Centroid delay of a by-product signal in a pumped ALD reactor

Statement

A by-product is released from t = 0 at the rate r(t) ≥ 0, in molecules per unit time, into a well-mixed isothermal chamber of volume V with constant volumetric pumping speed S. The chamber is initially free of it, and the pump is its sole sink. The amount Q = ∫r dt > 0 and the mean release time tᵣ = (1/Q)∫t r dt are finite. Integrals without limits run from 0 to ∞.

A mass spectrometer responds without delay and with zero baseline, giving the current Iₘ = a nₘ for a by-product number density nₘ. Each current I has an area Y = ∫I dt and a centroid (1/Y)∫t I dt, written as t with the subscript of that current. For any shape of r,

Q = S Yₘ/a,   tᵣ = tₘ − τ,   where τ = V/S.   (1)

The current in (1) is that of the by-product alone. Let methane from trimethylaluminium (TMA) and water be read at m/z = 15 (CH₃⁺). Assume that intact TMA, of density nₚ, cracks in the ion source and contributes both there and at m/z = 57 (Al(CH₃)₂⁺), where methane gives no signal. With additive currents and constant sensitivities a, b and g,

I₁₅ = a nₘ + b nₚ,   I₅₇ = g nₚ.   (2)

If the TMA pulse has a finite area and centroid, then, with the fragment ratio f = b/g,

Q = S(Y₁₅ − fY₅₇)/a,
tᵣ = (Y₁₅t₁₅ − fY₅₇t₅₇)/(Y₁₅ − fY₅₇) − τ.   (3)

Equations (1) and (3) are proved after a wrong attempt that omits the terms in f.

Model reactor

The chamber has V = 1 litre and an assumed pumping speed S = 4 litres per second for both gases, so τ = 0.250 s. A water dose has left the surface hydroxylated, and the water and earlier methane have been pumped away. TMA then enters at an assumed constant rate F = 5 × 10¹⁷ molecules per second for a time θ = 2 s.

The surface is assumed to consume each arriving molecule at once, by the reaction

–OH + Al(CH₃)₃ → –O–Al(CH₃)₂ + CH₄,

until an assumed capacity of Nₛ = 2 × 10¹⁷ molecules is reached. It saturates at tₛ = Nₛ/F = 0.400 s. Methane is therefore released at the rate F from 0 to tₛ, and intact TMA enters the gas at the rate F from tₛ to θ.

The assumed sensitivities are a = 10⁻²⁴ A cm³, b = 3 × 10⁻²⁵ A cm³ and g = 5 × 10⁻²⁵ A cm³. They give f = 0.60 and β = b/a = 0.30. All numerical results below belong to this model. Its two traces, whose moments are derived in (6) and (7), have

Y₁₅ = 1.10 × 10⁻¹⁰ C,   t₁₅ = 0.9955 s,
Y₅₇ = 1.00 × 10⁻¹⁰ C,   t₅₇ = 1.450 s.

Wrong attempt

The following three lines lead to a wrong answer; an asterisk marks their results.

(W1) Methane gives a signal at m/z = 15, so its density is nₘ = I₁₅/a.

(W2) The amount released follows from the area: Q* = S Y₁₅/a = 4.40 × 10¹⁷ molecules (wrong).

(W3) The mean release time is the centroid minus the pumping delay: tᵣ* = t₁₅ − τ = 0.745 s (wrong).

The symptom

The supposed mean release time falls after the release has ended. The onset of the m/z = 57 trace marks saturation at tₛ = 0.400 s, and the model surface releases no methane afterwards. A non-negative rate confined to the interval from 0 to tₛ has its mean in that interval, yet tᵣ* exceeds tₛ.

The supposed yield also fails to saturate. Lengthening the dose from 2 s to 4 s changes nothing on the surface, but raises Q* from 4.40 × 10¹⁷ to 7.40 × 10¹⁷ molecules.

A blank dose identifies the cause. Let the chamber empty, and repeat the original dose on the saturated surface with no water in between. No methane is formed, but a pulse appears at m/z = 15, proportional at each instant to the pulse at m/z = 57. Line (W2) reads it as βFθ = 3.00 × 10¹⁷ methane molecules.

The faulty line

The fault is in (W1). By (2),

I₁₅/a = nₘ + βnₚ,

so that line counts each intact TMA molecule as β methane molecules. Lines (W2) and (W3) then apply (1) to a mixture of two pulses. Subtracting τ removes the pumping delay, but leaves the mean time of a combined source made of the methane release and the later, weighted inflow of excess TMA.

Mended derivation

The methane balance in the chamber is

V dnₘ/dt = r − S nₘ,   nₘ(0) = 0.

The integrating factor exp(t/τ) gives

nₘ(t) = (1/V) ∫₀ᵗ r(t′) exp[−(t − t′)/τ] dt′.   (4)

The integrand is non-negative, so the order of integration may be exchanged when moments of (4) are taken. With u = t − t′, the inner integrals are

∫exp(−u/τ) du = τ,   ∫(t′ + u) exp(−u/τ) du = τ(t′ + τ).

Integrating these against r(t′)/V and using τ/V = 1/S yields

∫nₘ dt = Q/S,   ∫t nₘ dt = (Q/S)(tᵣ + τ).   (5)

The first relation says that the amount pumped out, S∫nₘ dt, equals the amount released. The ratio of the second to the first is tₘ = tᵣ + τ, since the constant a cancels from a centroid. No particular form of r was used, which proves (1).

Eliminating nₚ from (2) gives the replacement for (W1):

Iₘ = a nₘ = I₁₅ − fI₅₇.

Its area is Y₁₅ − fY₅₇ and its first moment is Y₁₅t₁₅ − fY₅₇t₅₇. Inserting these in (1) proves (3). This step requires neither the shape of the TMA pulse nor the pumping speed for TMA. The blank dose supplies f, because nₘ = 0 there and I₁₅/I₅₇ = f.

In the model both gases obey a balance of the same form, so (5) applies to each. The methane source has amount Ftₛ and mean time tₛ/2. The source of intact TMA has amount F(θ − tₛ) and mean time (tₛ + θ)/2. Hence

Y₁₅ = (F/S)[a tₛ + b(θ − tₛ)],   Y₅₇ = (F/S) g(θ − tₛ),
tₘ = tₛ/2 + τ,   t₅₇ = (tₛ + θ)/2 + τ.   (6)

Let w = fY₅₇/Y₁₅ be the share of the m/z = 15 area that comes from TMA. First moments add, so

t₁₅ = (1 − w)tₘ + w t₅₇.   (7)

Applied to the two traces, (3) gives a methane area of 5.00 × 10⁻¹¹ C, a methane centroid of 0.450 s, and

Q = 2.00 × 10¹⁷ molecules,   tᵣ = 0.200 s.

These equal Nₛ and tₛ/2, the amount and mean time of the model's release.

The full current I₁₅ is compared below with its methane part Iₘ and its TMA part fI₅₇, for θ = 2 s and τ = 0.250 s. Methane supplies the whole signal until tₛ = 0.400 s and then decays, while the TMA fragments rise to a plateau that lasts to the end of the dose. This late area moves the centroid from tₘ = 0.450 s to t₁₅ = 0.9955 s.

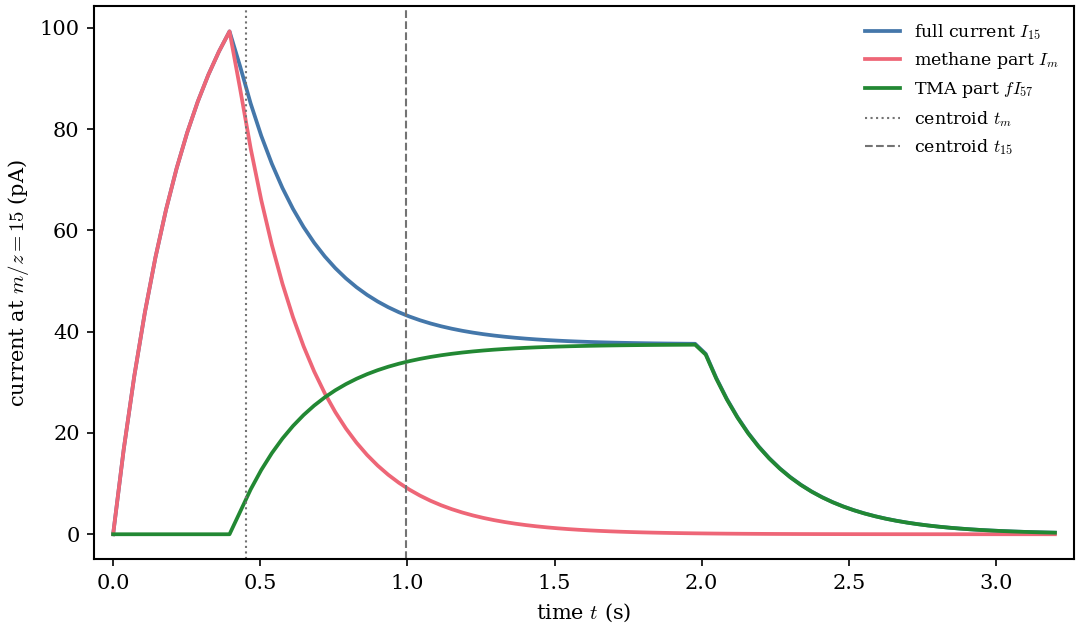

Size of the error

Since Yₘ = (1 − w)Y₁₅, and with (7) for the centroid, the wrong attempt errs by

Q*/Q = 1/(1 − w),   Δ = tᵣ* − tᵣ = w(t₅₇ − tₘ).   (8)

In the model, (6) gives t₅₇ − tₘ = θ/2. For θ > tₛ, therefore,

w = β(θ − tₛ)/[tₛ + β(θ − tₛ)],   Δ = wθ/2.   (9)

Both w and Δ grow with the dose length, while the true tᵣ stays at 0.200 s:

θ (s) | w | Q*/Q | tᵣ* (s) | Δ (s)
1 | 0.310 | 1.45 | 0.355 | 0.155
2 | 0.545 | 2.20 | 0.745 | 0.545
4 | 0.730 | 3.70 | 1.66 | 1.46

In the first row tᵣ* is wrong although it lies below tₛ, so passing that check does not establish a clean signal. Neither V nor S appears in (9), so faster pumping common to both gases leaves the error unchanged.

For the 2 s dose in the 1 litre chamber, TMA fragments supply 54.5 % of the area at m/z = 15. Leaving them in overstates the methane yield by a factor of 2.20 and makes the mean release time too long by 0.545 s, giving 3.73 times its true value.